# One electron across a vacuum gap, and the charge that comes back

We followed a small packet of charge through one self-consistency step of a model with two metal slabs sharing a Fermi level. The packet is one electron per 100 Å × 100 Å of surface, spread evenly, taken from slab 1 and placed in slab 2. The electrons then respond to the potential it creates, and their response is the output density.

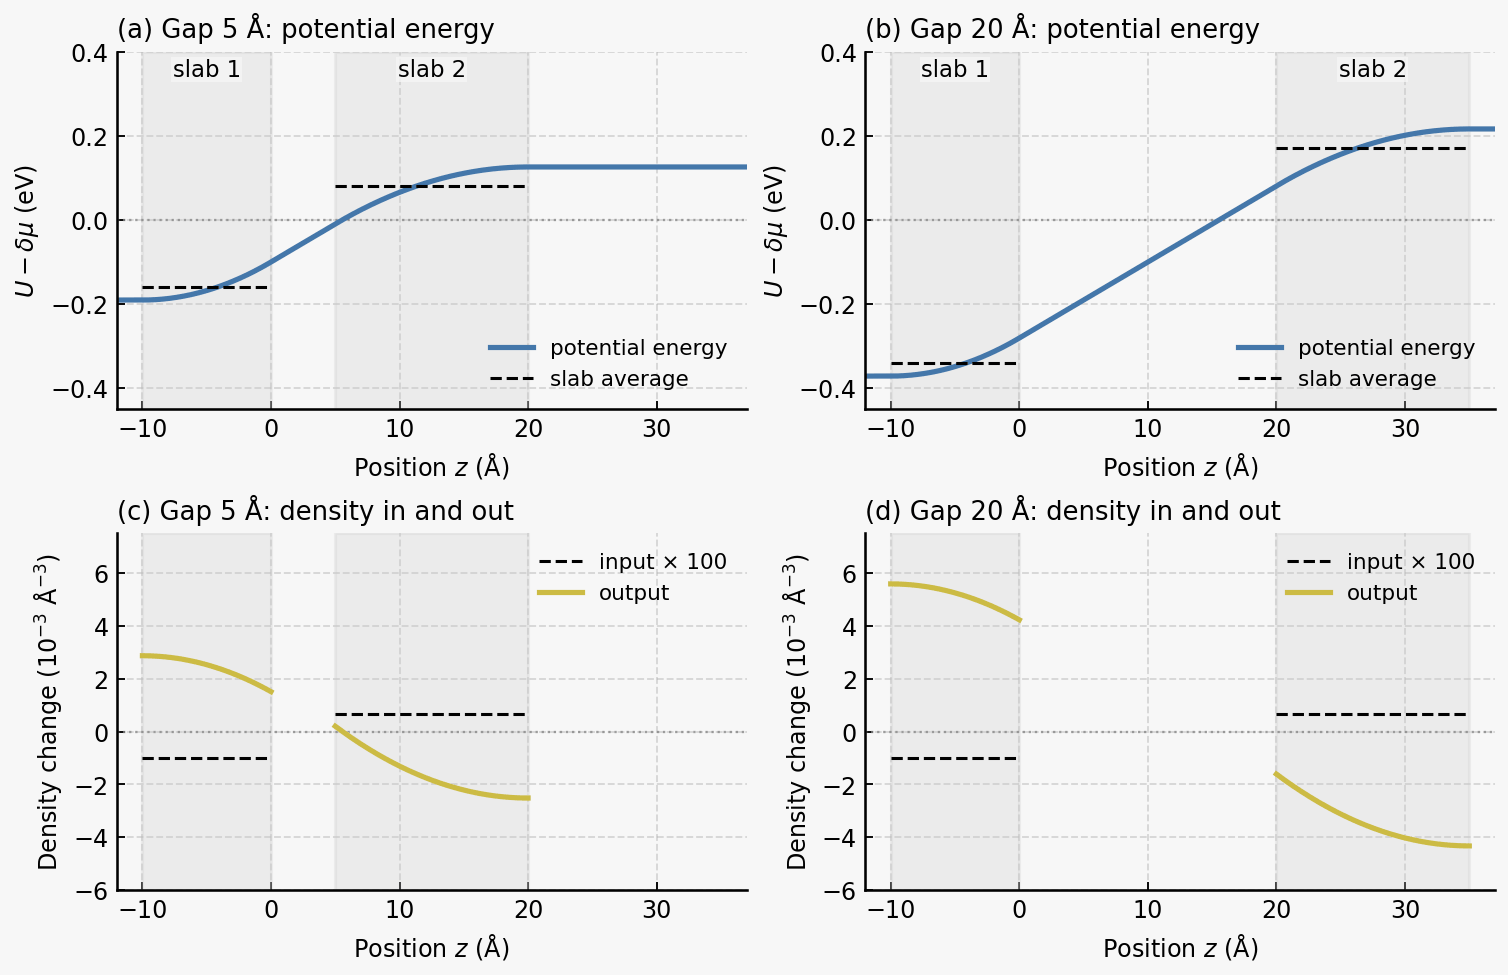

**Figure 1.** Response to a transfer of $10^{-4}$ electrons per Å$^2$ from slab 1 to slab 2, for gaps of 5 Å (a, c) and 20 Å (b, d). (a, b) Change $U$ in the potential energy of an electron, relative to the shift $\delta\mu$ of the common Fermi level; dashed lines are slab averages. (c, d) Change in electron number density: input (dashed, magnified 100 times) and output (solid). Slabs 1 and 2 are 10 and 15 Å thick, with 0.015 and 0.020 states/(eV Å$^3$) at the Fermi level. The model has a local linear response and Hartree interaction only, with no tunnelling and no field outside the pair.

In the gap, the packet sets up a potential ramp of the same slope in Fig. 1a and b, about 0.018 eV/Å, because the field there depends only on the charge moved. The additional 15 Å of vacuum therefore adds 0.27 eV to the step between the dashed averages. That step roughly doubles while the gap quadruples: part of it builds up inside the slabs, where the curves bend, and this part is the same for both gaps.

The step drives electrons back towards slab 1. In Fig. 1d its output density averages about $5\times10^{-3}$ Å$^{-3}$; over 10 Å of thickness and $10^4$ Å$^2$ of surface, this is some 500 electrons returned for the one sent. The corresponding area in Fig. 1c gives the return for the narrow gap. There, a thin layer at the inner face of slab 2 gains electrons even as the slab as a whole loses them: the potential curve in Fig. 1a is still below zero at that face.

This overshoot limits simple mixing, in which a fraction $\alpha$ of the difference between output and input is added to the input. With 500 electrons returned, the packet changes by about $-501\alpha$ of itself per step, so its magnitude shrinks only if $\alpha<2/501\approx0.004$. The output is curved where the input was flat, so the packet is close to, but not exactly, an eigenvector of the iteration. The exact eigenvalue at 20 Å is 527, which tightens the limit slightly, to 0.0038. Wider gaps demand still smaller steps, although the metals themselves are unchanged.